# Momentum density reconstruction and the cusp tail

## Statement

Atomic units are used ($\hbar=m_e=e=1$), with the Fourier convention

$$\psi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r .$$

Consider a spherical ion with one point nucleus of charge $Z$ at $\mathbf R$. It is described by a single determinant of normalised $s$ orbitals $\psi_n$ with occupations $f_n$. The ion sits in a periodic cell of volume $\Omega$, in the limit of a large cell, where integrals over the cell become integrals over all space. If $C(\mathbf p)$ are the coefficients of the pseudo-orbital $\tilde\psi$ in the plane waves $\Omega^{-1/2}e^{i\mathbf p\cdot\mathbf r}$, then $\tilde\psi(\mathbf p)=\sqrt{\Omega/(2\pi)^3}\,C(\mathbf p)$ on the points $\mathbf p=\mathbf k+\mathbf G$.

Let $\phi_i$ and $\tilde\phi_i$ be the all-electron and pseudo partial waves, equal for $r\ge r_c$, and $\tilde p_i$ the projectors. For each orbital, with $c_i=\langle\tilde p_i|\tilde\psi\rangle$,

$$\boxed{\;\psi(\mathbf p)=\tilde\psi(\mathbf p)+\sum_i\left[\phi_i(\mathbf p)-\tilde\phi_i(\mathbf p)\right]e^{-i\mathbf p\cdot\mathbf R}\,c_i\;}$$

The bracket denotes the transform of the difference $\phi_i-\tilde\phi_i$, which vanishes outside the sphere. Beyond the plane-wave cut-off $\tilde\psi(\mathbf p)=0$, and the sum alone remains.

Define the momentum density $n(\mathbf p)=\sum_n f_n|\psi_n(\mathbf p)|^2$, the electron density at the nucleus $\rho(0)=\sum_n f_n|\psi_n(\mathbf R)|^2$, and the Compton profile in the impulse approximation, $J(q)=\int n(\mathbf p)\,\delta(q-p_z)\,d^3p$. Then, for $p\to\infty$ and $q\to\infty$,

$$\boxed{\;n(p)\to\frac{8Z^2\rho(0)}{\pi p^8},\qquad J(q)\to\frac{8Z^2\rho(0)}{3q^6}\;}$$

The pseudo-orbital is smooth in the sense that $p^4\tilde\psi(\mathbf p)\to0$. It therefore has no such tail, and the reconstruction sum supplies it. A plane-wave cut-off fulfils this condition.

## First derivation: integration by parts in the sphere

**Reconstruction.** The orbital is defined by the linear map

$$|\psi\rangle=|\tilde\psi\rangle+\sum_i\left(|\phi_i\rangle-|\tilde\phi_i\rangle\right)c_i ,$$

with partial waves centred on $\mathbf R$. Taking the Fourier transform term by term and shifting the origin to $\mathbf R$ gives the phase $e^{-i\mathbf p\cdot\mathbf R}$ and the first boxed formula.

**Amplitude.** For an $s$ orbital the $s$ partial waves alone contribute. Let $r$ be the distance from the nucleus and

$$D(r)=\sum_i c_i\left[\phi_i(r)-\tilde\phi_i(r)\right],\qquad u(r)=rD(r).$$

The angular integral leaves

$$D(p)=\frac{1}{(2\pi)^{3/2}}\,\frac{4\pi}{p}\int_0^{r_c}u(r)\sin(pr)\,dr .$$

Let the partial waves match in value, first and second derivative at $r_c$. Then $u$, $u'$ and $u''$ vanish there, while $u(0)=0$. Three integrations by parts give

$$\int_0^{r_c}u\sin(pr)\,dr=-\frac{u''(0)}{p^3}-\frac1{p^3}\int_0^{r_c}u'''(r)\cos(pr)\,dr .$$

For integrable $u'''$ the last integral tends to zero by the Riemann–Lebesgue lemma. Without the match of second derivatives, the boundary term $u''(r_c)\cos(pr_c)/p^3$ would be added, of the same order as the cusp term.

Now $u''(0)=2D'(0)$. Kato's cusp condition for a point nucleus gives $\phi_i'(0)=-Z\phi_i(0)$, and the smooth partial waves have $\tilde\phi_i'(0)=0$. If the expansion reproduces the pseudo-orbital at the nucleus, $\tilde\psi(\mathbf R)=\sum_i c_i\tilde\phi_i(0)$, then $\psi(\mathbf R)=\sum_i c_i\phi_i(0)$ and

$$u''(0)=-2Z\psi(\mathbf R),\qquad p^4D(p)\to\frac{8\pi Z\,\psi(\mathbf R)}{(2\pi)^{3/2}} .$$

**Density and profile.** Since $p^4\tilde\psi(\mathbf p)\to0$, this is also the limit of $p^4\psi(\mathbf p)$ apart from the phase. Squaring and summing,

$$p^8n(p)\to\frac{64\pi^2Z^2}{8\pi^3}\,\rho(0)=\frac{8Z^2\rho(0)}{\pi}\equiv K .$$

For an isotropic density, $p_z$ is distributed uniformly between $-p$ and $p$ at fixed $p$, with weight $1/(2p)$. Hence

$$J(q)=2\pi\int_{|q|}^{\infty}p\,n(p)\,dp .$$

For any $\delta>0$, $|p^8n-K|<\delta$ beyond some momentum. For $q$ beyond it, $q^6J(q)$ differs from $\pi K/3$ by less than $\pi\delta/3$. Thus $q^6J(q)\to\pi K/3=8Z^2\rho(0)/3$.

## Second derivation: the wave equation in momentum space

**Reconstruction.** Let the partial-wave expansions be complete in the sphere: inside it $\psi=\sum_i c_i\phi_i$ and $\tilde\psi=\sum_i c_i\tilde\phi_i$, while outside it $\psi=\tilde\psi$. Splitting the Fourier integral by region gives

$$(2\pi)^{3/2}\psi(\mathbf p)=\int_{\rm out}e^{-i\mathbf p\cdot\mathbf r}\tilde\psi\,d^3r+\int_{\rm in}e^{-i\mathbf p\cdot\mathbf r}\sum_i c_i\phi_i\,d^3r .$$

The outer integral is the integral of $\tilde\psi$ over all space minus its inner part, $\int_{\rm in}e^{-i\mathbf p\cdot\mathbf r}\sum_i c_i\tilde\phi_i\,d^3r$. Collecting the two inner integrals gives the first boxed formula.

**Amplitude.** Place the nucleus at the origin; this removes the phase. Let the orbital obey

$$\left(-\tfrac12\nabla^2-\frac Zr+W\right)\psi=\varepsilon\psi ,$$

where the remaining mean field $W$ satisfies $p^2(W\psi)(\mathbf p)\to0$. The transform of this equation is

$$\left(\frac{p^2}{2}-\varepsilon\right)\psi(\mathbf p)=\frac{Z}{2\pi^2}\int\frac{\psi(\mathbf k)}{|\mathbf p-\mathbf k|^2}\,d^3k-(W\psi)(\mathbf p).$$

Assume that $\psi(\mathbf k)$ is integrable and bounded by $Ak^{-s}$ with $s>3$ at large $k$. Multiply the integral by $p^2$ and split it at $k=p/2$:

- For $k<p/2$, the factor $p^2/|\mathbf p-\mathbf k|^2$ is at most 4 and tends to 1 at fixed $\mathbf k$. By dominated convergence this part tends to $\int\psi(\mathbf k)\,d^3k=(2\pi)^{3/2}\psi(0)$.
- For $k>p/2$, the substitution $\mathbf k=p\,\mathbf t$ bounds the part by a constant times $p^{3-s}$, because $|\mathbf t|^{-s}|\hat{\mathbf p}-\mathbf t|^{-2}$ is integrable over $|\mathbf t|>1/2$. This part tends to zero.

Multiplying the wave equation by $2p^2$ therefore gives

$$p^4\psi(\mathbf p)\to\frac{Z(2\pi)^{3/2}\psi(0)}{\pi^2}=\frac{8\pi Z\,\psi(0)}{(2\pi)^{3/2}} .$$

No cusp condition has been inserted. Since $p^4\tilde\psi(\mathbf p)\to0$, the reconstruction sum carries the whole limit.

**Density and profile.** Squaring and summing gives $p^8n(p)\to K=8Z^2\rho(0)/\pi$. The profile follows by integration over the plane $p_z=q$, where $p^2=q^2+s^2$ and $s$ now denotes the transverse momentum. As $p\ge|q|$ on the whole plane, the limit of $p^8n$ may be inserted there:

$$J(q)\to\int_0^\infty\frac{2\pi s\,K}{(q^2+s^2)^4}\,ds=\frac{\pi K}{3q^6}=\frac{8Z^2\rho(0)}{3q^6}.$$

## Model check: H⁻ of a hydrogen process plasma

For $Z=1$ take one doubly occupied model orbital, $\psi(r)=N(e^{-ar}+\gamma e^{-br})$, with assumed exponents $a=0.5$ and $b=1.5$ in inverse bohr. The cusp condition fixes $\gamma=(Z-a)/(b-Z)=1$. Its transform is

$$\psi(p)=\frac{8\pi N}{(2\pi)^{3/2}}\left[\frac{a}{(a^2+p^2)^2}+\frac{\gamma b}{(b^2+p^2)^2}\right].$$

Normalisation gives $\rho(0)=2N^2(1+\gamma)^2=0.247$ bohr⁻³.

Inside an assumed radius $r_c=1$ bohr the pseudo-orbital is $\alpha+\beta r^2+\eta r^4$, matched to $\psi$ through the second derivative; outside it equals $\psi$. One pair of partial waves, $\phi=\psi$ and $\tilde\phi=\tilde\psi$, with $\langle\tilde p|\tilde\phi\rangle=1$, makes the expansion complete for this orbital. No plane-wave cut-off is applied to $\tilde\psi$ in the table. Each column is a density $2|\cdot|^2$ divided by $8Z^2\rho(0)/(\pi p^8)$.

| $p$ (bohr⁻¹) | all-electron $\psi(p)$ | sum alone, $D(p)$ | pseudo $\tilde\psi(p)$ |
|---:|---:|---:|---:|
| 10 | 0.933 | 0.738 | 0.0114 |
| 20 | 0.983 | 1.10 | 0.00345 |
| 40 | 0.996 | 1.04 | 3.85 × 10⁻⁴ |

Down the table the first two ratios approach 1 and the pseudo ratio falls. At $q=10$ bohr⁻¹ the model's full profile is $J=6.26 \times 10^{-7}$ bohr, and the tail formula gives 6.60 × 10⁻⁷ bohr.

The plot below shows the three ratios of the table as continuous functions of $p$, with $Z=1$, $a=0.5$ and $b=1.5$ bohr⁻¹, and $r_c=1$ bohr held fixed. At large $p$ the all-electron ratio approaches 1 smoothly, while the ratio for the sum alone oscillates about this limit with shrinking amplitude. The pseudo ratio dies away, so the sum carries the cusp tail.

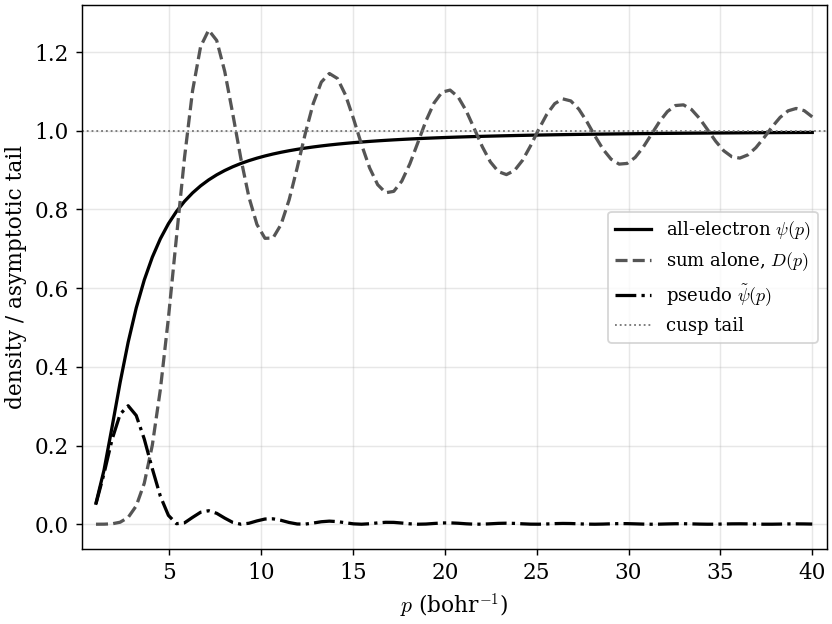

## What each route assumes

**Both routes** assume a point nucleus, a single determinant of $s$ orbitals, the large-cell limit, partial waves that agree outside $r_c$, and $p^4\tilde\psi(\mathbf p)\to0$. The profile also rests on the impulse approximation.

**The first route** assumes Kato's condition for the all-electron partial waves, zero slope of the pseudo partial waves at the nucleus, matching through the second derivative at $r_c$, and integrable $u'''$. It needs the partial-wave expansion of $\tilde\psi$ to hold at the nucleus, but not throughout the sphere. It does not use a wave equation for the reconstructed orbital.

**The second route** assumes completeness throughout the sphere and a wave equation whose potential contains $-Z/r$. It also assumes $p^2(W\psi)(\mathbf p)\to0$ and the stated integrability and decay of $\psi(\mathbf k)$. It uses neither Kato's condition nor a separate condition on derivatives at $r_c$.